# H(n = 2) and a proton at long range: the π level and its σ neighbours

## Question

A nucleus a of charge $Z_a$ lies at the origin and a bare nucleus b of charge $Z_b$ at $z=+R$. Find the electronic energy of the states of shell $n$ on a through order $R^{-3}$. For H($n=2$) and a proton at $R$ = 40 bohr, find the shift of the π states and the position, relative to them, of the σ state with parabolic numbers $(n_1,n_2,m)=(0,1,0)$.

**Premises and conventions.** Formulas are in atomic units. The nuclei are fixed, and the Hamiltonian is nonrelativistic and spin-free. The electron stays on a; transfer to b is left out. The distance $R$ is large compared with $n^2/Z_a$, and the splitting of the shell is small compared with the distance to other shells. The perturbation is expanded for $r<R$:

$$-\frac{Z_b}{|\mathbf r-R\hat{\mathbf z}|}=-\frac{Z_b}{R}-\frac{Z_b z}{R^2}-\frac{Z_b Q}{R^3}+O(R^{-4}),\qquad Q=\frac{3z^2-r^2}{2}.\tag{1}$$

The parabolic coordinates are $\xi=r-z$ and $\eta=r+z$, with $n_1$ nodes in $\xi$ and $n_2$ nodes in $\eta$. Then $n=n_1+n_2+|m|+1$, and we define $D=n_1-n_2$. With $s=Z_a\xi/n$ and $t=Z_a\eta/n$, the hydrogen-like states are

$$\psi_{n_1n_2m}\propto f_{n_1}(s)\,f_{n_2}(t)\,e^{im\phi},\qquad f_k(s)=\sqrt{\frac{k!}{(k+|m|)!}}\;s^{|m|/2}e^{-s/2}L_k^{|m|}(s),\tag{2}$$

where $L_k^{|m|}$ is an associated Laguerre polynomial and the $f_k$ are orthonormal on $(0,\infty)$.

For H($n=2$) and a proton, the shift $W=E_{\rm el}+1/R+1/8$ includes the nuclear repulsion and is measured from the separated-atom limit. The π states $(0,0,\pm1)$ have $D=0$. The required gap is $G=W_{010}-W_\pi$.

## Wrong attempt

**This attempt contains a faulty line, and its answer for the gap is wrong.**

*Line 1.* First-order perturbation theory with (1) gives

$$E_{\rm el}=-\frac{Z_a^2}{2n^2}-\frac{Z_b}{R}-\frac{Z_b\langle z\rangle}{R^2}-\frac{Z_b\langle Q\rangle}{R^3}.$$

*Line 2.* A hybrid with $n_1>n_2$ points toward the ion, so $\langle z\rangle=+3nD/(2Z_a)$.

*Line 3.* The quadrupole average is $\langle Q\rangle=n^2(6D^2-n^2+1)/(2Z_a^2)$.

*Line 4.* For $n=2$ and $Z_a=Z_b=1$,

$$W^{\rm wrong}=-\frac{3D}{R^2}-\frac{6(2D^2-1)}{R^3}.$$

*Line 5.* The π states are shifted by $6/R^3$, or 2.55 meV. The state $(0,1,0)$ has $D=-1$ and is shifted by $3/R^2-6/R^3$, or 48.47 meV.

**Wrong answer:** $G=3/R^2-12/R^3$, so the state $(0,1,0)$ lies 45.92 meV *above* the π level.

## The symptom

The π level cannot reveal a wrong sign of $D$, because it has $D=0$. The set of four energies cannot reveal it either, because $D\to-D$ exchanges the two σ values. The check has to compare an energy with the wave function to which it is assigned.

For $Z_a=1$ and $n=2$ we have $t=(r+z)/2$ and $L_1^0(t)=1-t$. After normalisation, (2) gives

$$\psi_{010}=\frac{(2-r-z)\,e^{-r/2}}{8\sqrt\pi}.$$

The part of $(2-r-z)^2$ that is odd in $z$ is $2z(r-2)$, and the angular average of $z^2$ is $r^2/3$. Hence

$$\langle z\rangle=\frac1{24}\int_0^\infty r^4(r-2)\,e^{-r}\,dr=+3 .$$

The centroid of the electron lies 3 bohr from a, on the side of the proton. By (1), this displacement lowers the energy by $3/R^2$. The attempt raises it by $3/R^2$: **it has an electron cloud that leans toward a positive charge and is repelled by it.**

## The faulty line

Line 2 is at fault. The number $n_1$ belongs to $\xi=r-z$, which vanishes on the half-axis toward the ion and grows on the opposite side. Excitation in $\xi$ therefore moves the density *away* from the ion. The sign in line 2 belongs to the opposite definition, $\xi=r+z$, which exchanges $n_1$ with $n_2$ and so reverses $D$.

## Mended derivation

**Moments.** Put $\lambda=2k+|m|+1$ and $b_k=\sqrt{k(k+|m|)}$. The Laguerre recurrence reads

$$s f_k=\lambda f_k-b_{k+1}f_{k+1}-b_kf_{k-1}.$$

Let a bar denote an average with weight $f_k^2$. Repeated use of the recurrence, with orthonormality, gives $\overline{s}=\lambda$ and

$$\overline{s^2}=\lambda^2+b_{k+1}^2+b_k^2=\frac{3\lambda^2+1-|m|^2}{2},$$

$$\overline{s^3}=\lambda^3+(3\lambda+2)b_{k+1}^2+(3\lambda-2)b_k^2=\frac{\lambda(5\lambda^2+7-3|m|^2)}{2}.$$

For the variable $s$, $\lambda=n+D$; for the variable $t$, $\lambda=n-D$. The volume element is proportional to $(s+t)\,ds\,dt\,d\phi$, and $\overline{s+t}=2n$. For a function $X(s,t)$ it follows that

$$\langle X\rangle=\frac{\overline{(s+t)X}}{2n},$$

where the bar now covers both variables.

**Dipole term.** Since $z=(\eta-\xi)/2=n(t-s)/(2Z_a)$,

$$\langle z\rangle=\frac{\overline{t^2}-\overline{s^2}}{4Z_a}=\frac{3\left[(n-D)^2-(n+D)^2\right]}{8Z_a}=-\frac{3nD}{2Z_a}.\tag{3}$$

The hybrids with $D<0$ point toward the ion. For $(0,1,0)$, equation (3) returns the value $+3$ found above.

**Degeneracy.** The perturbation conserves $m$. Two different states of one shell with the same $m$ differ in both $n_1$ and $n_2$. Their matrix element of $z$ contains $t^2-s^2$, and each of these two terms leaves a vanishing overlap in the other variable. Thus $z$ is diagonal within the shell, with distinct eigenvalues for each $D$ at fixed $m$, and the states (2) are the correct zeroth-order states.

Off-diagonal elements of $Q$ within the shell enter at order $(R^{-3})^2/R^{-2}=R^{-4}$. Dipole coupling to other shells enters at order $(R^{-2})^2=R^{-4}$. Line 1 therefore holds through $R^{-3}$.

**Quadrupole term.** With $r=n(s+t)/(2Z_a)$,

$$Q=\frac{n^2}{4Z_a^2}\,(s^2-4st+t^2).$$

Multiplying the bracket by $s+t$ gives $s^3+t^3-3st(s+t)$, whose parts average to

$$\overline{s^3+t^3}=5n^3+15nD^2+n(7-3|m|^2),$$

$$3\,\overline{st(s+t)}=9n(n^2-D^2)+3n(1-|m|^2).$$

The difference is $4n(6D^2-n^2+1)$, in which $m$ has cancelled. Hence

$$\langle Q\rangle=\frac{n^2(6D^2-n^2+1)}{2Z_a^2},\tag{4}$$

which confirms line 3.

**Result.** Inserting (3) and (4) in line 1 gives

$$\boxed{E_{\rm el}=-\frac{Z_a^2}{2n^2}-\frac{Z_b}{R}+\frac{3Z_b\,nD}{2Z_aR^2}-\frac{Z_b\,n^2(6D^2-n^2+1)}{2Z_a^2R^3}+O(R^{-4})}\tag{5}$$

The $R^{-2}$ term is the linear Stark shift of the degenerate shell in the field of b. For H($n=2$) and a proton, through $R^{-3}$,

$$W=\frac{3D}{R^2}-\frac{6(2D^2-1)}{R^3},\qquad W_\pi=\frac{6}{R^3},\qquad G=-\frac{3}{R^2}-\frac{12}{R^3}.$$

The π states have no linear Stark term, and their curve begins with a repulsive quadrupole term.

**Correct answer:** the π level is raised by 2.55 meV, and the state $(0,1,0)$ lies 56.12 meV *below* it.

## Size of the error

Reversing $D$ changes the sign of the $R^{-2}$ term in (5) and leaves the $R^{-3}$ term unchanged, so

$$E_{\rm el}^{\rm wrong}-E_{\rm el}=-\frac{3Z_b\,nD}{Z_aR^2}.$$

For H($n=2$) and a proton this is $-6D/R^2$. At $R$ = 40 bohr, with all shifts taken through $R^{-3}$:

| State | $D$ | Correct $\langle z\rangle$ (bohr) | Correct $W$ (meV) | Wrong $W$ (meV) | Wrong minus correct (meV) |
|---|---|---|---|---|---|
| σ $(0,1,0)$ | −1 | +3 | -53.57 | 48.47 | 102.04 |
| π $(0,0,\pm1)$ | 0 | 0 | 2.55 | 2.55 | 0 |
| σ $(1,0,0)$ | +1 | −3 | 48.47 | -53.57 | -102.04 |

**For the π states themselves the error is zero:** the attempt reaches their correct energy in spite of the faulty line.

The error appears in their position relative to each σ hybrid. The gap $G$ is too high by $6/R^2$, or 102.04 meV. This is $2R/(R+4)$ = 1.82 times the magnitude of the correct gap, so the order of the levels is inverted. The attempt also turns the attractive curve $-3/R^2-6/R^3$ of the state $(0,1,0)$ into $3/R^2-6/R^3$, which is repulsive for $R>3$.

The two σ curves fan out on opposite sides of the π curve as the proton approaches, driven by the linear Stark term $3D/R^2$, while the π level rises only as $6/R^3$. The curves are the shifts $W$ through $R^{-3}$ for H($n=2$) and a proton, with the distance of the table, $R$ = 40 bohr, marked. The attempt yields the same three curves but exchanges the σ labels, so it puts $(0,1,0)$ on the upper, repulsive branch instead of the lower, attractive one.

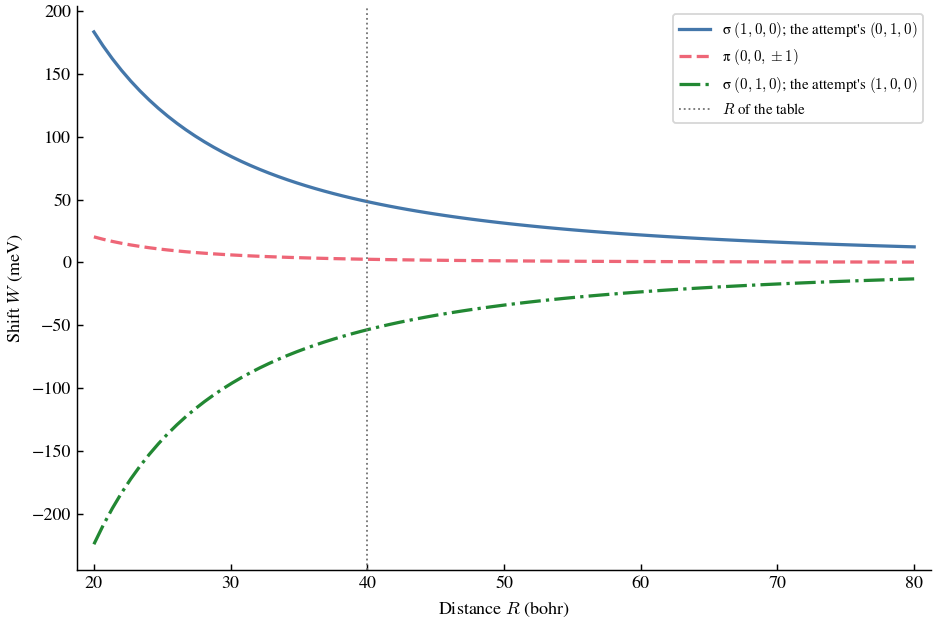

